\section*{Logarithmic broadening after programming}

\subsection*{1. Premises and conventions}

A filamentary oxide cell is programmed to an intermediate conductance state. Programming ends at $t=0$. From then on the temperature $T$ is constant. Let $\Delta G(t)=G(t)-G(0)$ be the later change of conductance. The spread of $G(0)$ and the noise of the reading circuit are not part of $\Delta G$.

\begin{itemize}
\item[(P1)] \textbf{Barriers.} The cell contains mobile defects with hopping barriers $E$ in $0\le E\le E_m$. Their barriers form a Poisson process of uniform density $n_E$: the number in an interval $dE$ has mean $n_E\,dE$, and disjoint intervals are independent. The unit of $n_E$ is one over energy.
\item[(P2)] \textbf{Hops.} At $t=0$ no defect has hopped. Each defect hops at most once, independently of the others, with rate
\begin{equation}
k(E)=\nu\,e^{-E/k_BT}. \label{rate}
\end{equation}
The attempt rate $\nu$ is common to all defects. There is no return hop.
\item[(P3)] \textbf{Steps.} The hop of defect $i$ changes the conductance by $a_i$, and steps add. The $a_i$ have one common distribution and are independent of each other, of the barriers and of the hop times. Their mean is zero and their mean square is $s^2$.
\end{itemize}

Angle brackets denote the average over defect populations, hop times and steps, that is, over an ensemble of nominally equal cells. The variance sought is $V(t)=\langle\Delta G^2\rangle-\langle\Delta G\rangle^2$.

Two dimensionless variables carry the time:
\begin{equation}
x=\nu t,\qquad y=\nu t\,e^{-E_m/k_BT}. \label{xy}
\end{equation}
They are the mean numbers of attempts that would succeed in time $t$ at the lowest and at the highest barrier, if hops could repeat.

\subsection*{2. One defect}

Let $q(t)$ be the probability that a defect of barrier $E$ has not hopped by time $t$. By (P2), $dq/dt=-k(E)\,q$ with $q(0)=1$, so $q=e^{-k(E)t}$. The probability that it has hopped is
\begin{equation}
p(E,t)=1-\exp\!\left(-\nu t\,e^{-E/k_BT}\right). \label{p}
\end{equation}

\subsection*{3. From hops to variance}

Let $h_i(t)=1$ if defect $i$ has hopped by time $t$, and $h_i(t)=0$ otherwise. Then
\begin{equation}
\Delta G(t)=\sum_i a_i h_i(t). \label{sum}
\end{equation}
First average over the steps, with the defects and their $h_i$ held fixed. The mean of $\Delta G$ vanishes because each $a_i$ has mean zero. In the square, terms with $i\ne j$ contain the product of two independent zero-mean steps and vanish. The terms with $i=j$ give $s^2h_i^2=s^2h_i$. Hence
\begin{equation}
\langle\Delta G^2\rangle_{a}=s^2\sum_i h_i(t). \label{cond}
\end{equation}
Now average over hop times and defect populations. An interval $dE$ holds $n_E\,dE$ defects on average, and each has hopped with probability $p(E,t)$. The mean number of hops is therefore
\begin{equation}
M(t)=n_E\int_0^{E_m}p(E,t)\,dE, \label{M}
\end{equation}
and
\begin{equation}
V(t)=s^2M(t). \label{VM}
\end{equation}
The problem is reduced to counting hops.

\subsection*{4. The barrier integral}

Substitute $u=\nu t\,e^{-E/k_BT}$. Then $dE=-k_BT\,du/u$. The limit $E=0$ becomes $u=x$, and $E=E_m$ becomes $u=y$. The minus sign reverses the limits:
\begin{equation}
M(t)=n_Ek_BT\int_y^x\frac{1-e^{-u}}{u}\,du
=n_Ek_BT\left[J(x)-J(y)\right], \label{MJ}
\end{equation}
with
\begin{equation}
J(x)=\int_0^x\frac{1-e^{-u}}{u}\,du. \label{J}
\end{equation}
The integrand tends to 1 at $u=0$, so $J$ is finite.

Integrate by parts, with $\ln u$ as the integral of $1/u$. The boundary term at $u=0$ vanishes, since $(1-e^{-u})\ln u$ behaves there as $u\ln u$. This leaves
\begin{equation}
J(x)=(1-e^{-x})\ln x-\int_0^x e^{-u}\ln u\,du. \label{parts}
\end{equation}
Write the last integral as the one from 0 to $\infty$ minus the one from $x$ to $\infty$. The first defines Euler's constant,
\begin{equation}
\gamma=-\int_0^\infty e^{-u}\ln u\,du, \label{gamma}
\end{equation}
whose value is 0.5772. The second follows from another integration by parts:
\begin{equation}
\int_x^\infty e^{-u}\ln u\,du=e^{-x}\ln x+E_1(x),\qquad
E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du. \label{tail}
\end{equation}
The terms $\mp e^{-x}\ln x$ cancel, and
\begin{equation}
J(x)=\ln x+\gamma+E_1(x). \label{Jclosed}
\end{equation}

\subsection*{5. The logarithmic law and its remainder}

Insert (\ref{Jclosed}) for $J(x)$ in (\ref{MJ}), and keep $J(y)$ as it stands:
\begin{equation}
V(t)=s^2n_Ek_BT\left[\ln(\nu t)+\gamma+r(t)\right],\qquad
r=E_1(x)-J(y). \label{full}
\end{equation}
Both parts of $r$ have simple bounds. In $E_1(x)$ the factor $1/u$ is smaller than $1/x$ for $u>x$, so $0<E_1(x)<e^{-x}/x$. In $J(y)$ the integrand lies between 0 and 1 for $u>0$, so $0<J(y)<y$. Together,
\begin{equation}
-y<r(t)<\frac{e^{-x}}{x}. \label{bound}
\end{equation}
The remainder vanishes when $x\gg1$ and $y\ll1$. The second condition reads
\begin{equation}
E_m-k_BT\ln(\nu t)\gg k_BT, \label{window}
\end{equation}
so the barrier range must extend several $k_BT$ beyond $k_BT\ln(\nu t)$. Under these two conditions
\begin{equation}
V(t)\simeq s^2n_Ek_BT\left[\ln(\nu t)+\gamma\right]. \label{main}
\end{equation}
The product $n_Ek_BT$ is a pure number, the mean number of defects in a barrier interval of width $k_BT$. Thus $V$ has the unit of $s^2$.

Consequences:
\begin{itemize}
\item Each factor of ten in time adds the same variance, $s^2n_Ek_BT\ln 10$.
\item At fixed $t$, $s$, $n_E$ and $\nu$, the variance is proportional to $T$.
\item The time at which the variance reaches a prescribed value $V_*$ within the window is
\begin{equation}
t_*=\frac1\nu\exp\!\left(\frac{V_*}{s^2n_Ek_BT}-\gamma\right). \label{tstar}
\end{equation}
A fixed increase of the tolerated variance multiplies the time by a fixed factor.
\end{itemize}

\subsection*{6. Where the constant comes from}

Let $E_t=k_BT\ln(\nu t)$ and $\zeta=(E-E_t)/k_BT$. Equation (\ref{p}) becomes
\begin{equation}
p=1-\exp\!\left(-e^{-\zeta}\right). \label{front}
\end{equation}
The hop probability is a front of fixed shape that moves up in energy as $\ln t$. Far below $E_t$ it is near 1, far above it is near 0, and at $E_t$ it equals $1-1/e$.

The front is not symmetric about $E_t$. Its slope defines a normalised density
\begin{equation}
f(\zeta)=-\frac{dp}{d\zeta}=e^{-\zeta}\exp\!\left(-e^{-\zeta}\right). \label{gumbel}
\end{equation}
With $w=e^{-\zeta}$ its first two moments are
\begin{equation}
\overline{\zeta}=-\int_0^\infty e^{-w}\ln w\,dw=\gamma,\qquad
\overline{\zeta^2}=\int_0^\infty e^{-w}\ln^2 w\,dw=\gamma^2+\frac{\pi^2}{6}. \label{moments}
\end{equation}
The mean position of the front is $E_t+\gamma k_BT$, and its standard deviation is $\pi k_BT/\sqrt6$ at all times. A sharp step at the mean position, with all defects below it hopped and none above, gives $M=n_E(E_t+\gamma k_BT)$. This is the count in (\ref{main}). A sharp step at $E_t$ misses $\gamma n_Ek_BT$ hops.

\subsection*{7. Growth rate and two reads}

From (\ref{J}), $dJ(x)/dx=(1-e^{-x})/x$. Since $x$ and $y$ are both proportional to $t$,
\begin{equation}
\frac{dV}{dt}=s^2n_Ek_BT\,\frac{e^{-y}-e^{-x}}{t}. \label{growth}
\end{equation}
Inside the window the fraction tends to $1/t$.

Let the first read take place at $t_1>0$ and the second at $t>t_1$. A defect that has hopped by $t_1$ has also hopped by $t$, so $h_i(t_1)h_i(t)=h_i(t_1)$. The averaging of Section 3 then gives
\begin{equation}
\langle\Delta G(t_1)\,\Delta G(t)\rangle=s^2M(t_1)=V(t_1). \label{cov}
\end{equation}
The variance of the difference $D=G(t)-G(t_1)$ is $V(t)+V(t_1)-2V(t_1)$, hence
\begin{equation}
\langle D^2\rangle=V(t)-V(t_1)\simeq s^2n_Ek_BT\ln\frac{t}{t_1}, \label{two}
\end{equation}
if both times lie in the window. The attempt rate and $\gamma$ cancel. Two reads thus determine the product $s^2n_E$ at known $T$, but not $\nu$.

\subsection*{8. The role of Poisson statistics}

The variance (\ref{VM}) needs the mean number of hops and zero-mean steps. The full distribution of $\Delta G$ uses the Poisson property. Let $\varphi(\theta)=\langle e^{i\theta a}\rangle$ be the characteristic function of one step. The number of defects in a cell is Poisson distributed with mean $\Lambda=n_EE_m$, and each barrier is uniform on $[0,E_m]$. A defect chosen at random has hopped with probability $M/\Lambda$, so it contributes the factor
\begin{equation}
g(\theta)=1+\frac{M}{\Lambda}\left[\varphi(\theta)-1\right]. \label{g}
\end{equation}
Averaging $g^N$ over the Poisson number $N$ gives $e^{\Lambda(g-1)}$, therefore
\begin{equation}
\langle e^{i\theta\Delta G}\rangle=\exp\left\{M(t)\left[\varphi(\theta)-1\right]\right\}. \label{cf}
\end{equation}

\begin{itemize}
\item \textbf{Cumulants.} Expansion of the exponent in $i\theta$ gives the $n$th cumulant $M\langle a^n\rangle$ for each finite moment. The second is $Ms^2$, in agreement with (\ref{VM}).
\item \textbf{Biased steps.} If (P3) is relaxed to a mean step $m\ne0$, the mean conductance drifts by $Mm$. The variance is still $M\langle a^2\rangle$, with the mean square about zero and not the variance about $m$. The extra part $Mm^2$ comes from the Poisson fluctuation of the number of hops.
\item \textbf{Shape.} For finite $\langle a^4\rangle$ the excess kurtosis is the fourth cumulant over the squared variance, $\langle a^4\rangle/(s^4M)$. It falls as hops accumulate.
\item \textbf{Gaussian limit.} Zero mean and finite $s^2$ give $\varphi(\theta)=1-s^2\theta^2/2+o(\theta^2)$. With $\theta$ replaced by $\theta/(s\sqrt M)$, the exponent in (\ref{cf}) tends to $-\theta^2/2$ as $M\to\infty$. The scaled change $\Delta G/\sqrt V$ becomes a standard normal variable.
\end{itemize}

\subsection*{9. One cell against the ensemble}

Hold the barriers of one cell fixed, and average over hop times and steps. By (\ref{cond}) the variance of this cell is
\begin{equation}
v=s^2\sum_i p(E_i,t). \label{v}
\end{equation}
Its mean over cells is $V$. Its scatter follows from the second-cumulant rule of Section 8, applied to a Poisson number of independent terms $p(E_i,t)$:
\begin{equation}
\mathrm{Var}(v)=s^4n_E\int_0^{E_m}p^2\,dE. \label{varv}
\end{equation}
With $u$ as in Section 4, $p^2=(1-e^{-u})^2=2(1-e^{-u})-(1-e^{-2u})$. Each bracket integrates to a function $J$, the second with doubled argument:
\begin{equation}
\int_0^{E_m}p^2\,dE=k_BT\left\{2[J(x)-J(y)]-[J(2x)-J(2y)]\right\}. \label{p2}
\end{equation}
For $x\gg1$ and $y\ll1$ the braces tend to $2(\ln x+\gamma)-(\ln 2x+\gamma)=\ln x+\gamma-\ln2$. The relative scatter of the single-cell variance is therefore
\begin{equation}
\frac{\sqrt{\mathrm{Var}(v)}}{V}\simeq
\frac{\sqrt{\ln(\nu t)+\gamma-\ln2}}{\sqrt{n_Ek_BT}\,\left[\ln(\nu t)+\gamma\right]}. \label{scatter}
\end{equation}
Equation (\ref{main}) is thus a statement about the ensemble, and one cell departs from it by this relative amount.

\subsection*{10. The edges of the barrier range}

\textbf{Upper edge.} Let $t\to\infty$ at fixed $E_m$. Then $x$ and $y$ both grow without limit, and both terms $E_1$ vanish. From (\ref{MJ}) and (\ref{Jclosed}),
\begin{equation}
M\to n_Ek_BT\ln\frac{x}{y}=n_EE_m. \label{sat}
\end{equation}
Every defect has hopped, and the variance saturates at $s^2n_EE_m$. The logarithm belongs to the window before this saturation.

\textbf{Lower edge.} Let the uniform density start at $E_0>0$ instead of zero. The upper limit in (\ref{MJ}) becomes $x_0=\nu t\,e^{-E_0/k_BT}$. For $x_0\gg1$ and $y\ll1$,
\begin{equation}
V\simeq s^2n_Ek_BT\left[\ln(\nu t)+\gamma-\frac{E_0}{k_BT}\right]. \label{lower}
\end{equation}
The offset changes, while the slope against $\ln t$ stays the same.

\subsection*{11. Numerical illustration: intermediate states at 358 K}

Take a model TaO$_x$ cell held at 358 K in an intermediate state. Conductances are given in units of $G_q=2e^2/h$, where $e$ is the elementary charge and $h$ is Planck's constant. The assumed model parameters are an attempt rate $\nu$ of 10¹³ s$^{-1}$, a barrier density $n_E$ of 40 eV$^{-1}$, an upper barrier $E_m$ of 2 eV and a root-mean-square step $s$ of 0.006 $G_q$. The results are those of the model, not measured properties of TaO$_x$.

The thermal energy is 30.9 meV, so $n_Ek_BT$ is 1.23. Equation (\ref{main}) gives the mean number of hops and the standard deviation:

\begin{center}
\begin{tabular}{ccc}
\hline
$t$ (s) & $M$ & $\sqrt V$ ($G_q$)\\
\hline
10 & 40.5 & 0.0382\\
1000 & 46.2 & 0.0408\\
100000 & 51.9 & 0.0432\\
\hline
\end{tabular}
\end{center}

\textbf{Window.} At the last time $k_BT\ln(\nu t)$ is 1.28 eV, below the assumed $E_m$. There $y$ is 7.0 × 10⁻¹¹, and the upper bound in (\ref{bound}) is smaller than $1/x$, which is 1.0 × 10⁻¹⁸. Both conditions of (\ref{main}) are met.

The mean number of hops levels off at $n_EE_m$ when the upper barrier is lowered to 1 eV, whereas for 2 eV it stays on the logarithmic line up to the longest times shown. The figure compares the full count (\ref{MJ}) for these two values of $E_m$ with the logarithmic law, $M=V/s^2$ from (\ref{main}), with $T$ fixed at 358 K, $\nu$ at 10¹³ s$^{-1}$ and $n_E$ at 40 eV$^{-1}$. At the shortest times, where $x\gg1$ fails, the logarithmic law turns negative while the full counts approach zero.

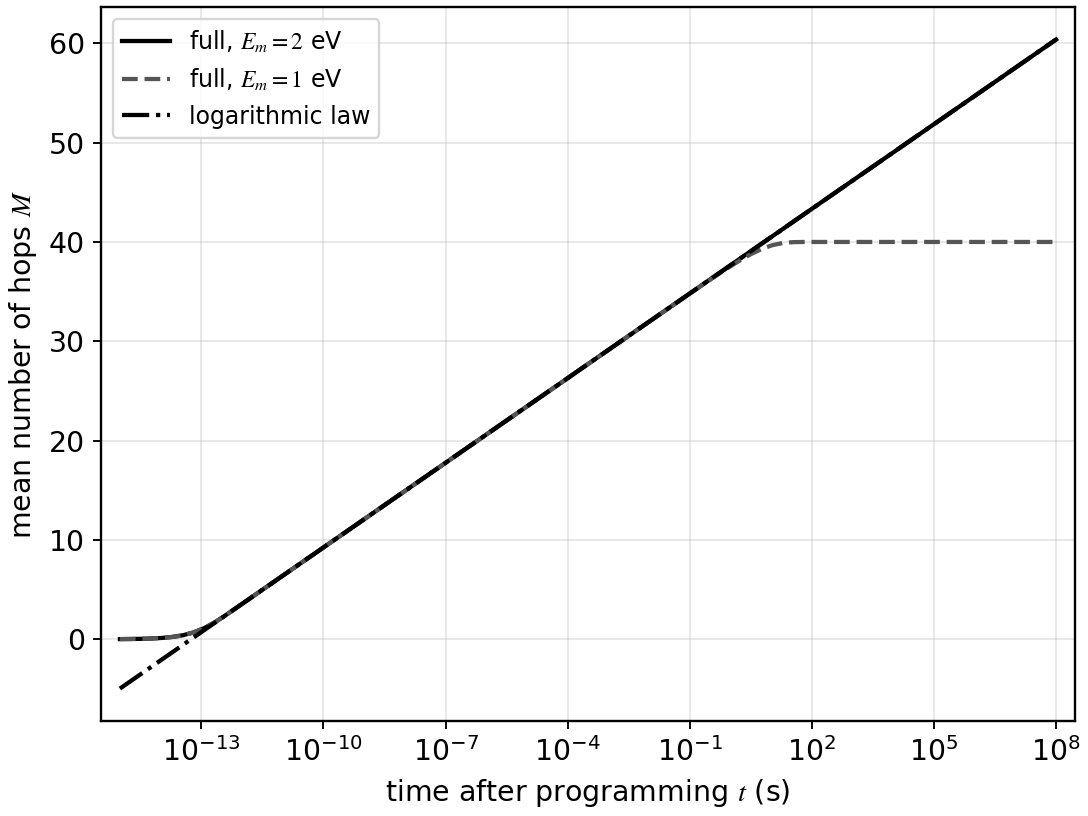

\textbf{Spread.} The last standard deviation corresponds to 3.35 × 10⁻⁶ A/V. The constant $\gamma$ supplies 1.4\,\% of the variance at that time. By (\ref{scatter}), the relative scatter of the single-cell variance is 0.14.

\textbf{Two reads.} Between 10 s and 100000 s the difference of the two reads has a standard deviation of 0.0202 $G_q$, from (\ref{two}). More variance arises before the first of these reads than between them.

\textbf{Level margin.} Let neighbouring levels be 0.25 $G_q$ apart, with each cell starting at the centre of its level. Chebyshev's inequality bounds the probability that $|\Delta G|$ reaches half this distance by $V$ divided by the square of the half distance. At 100000 s the bound is 0.12.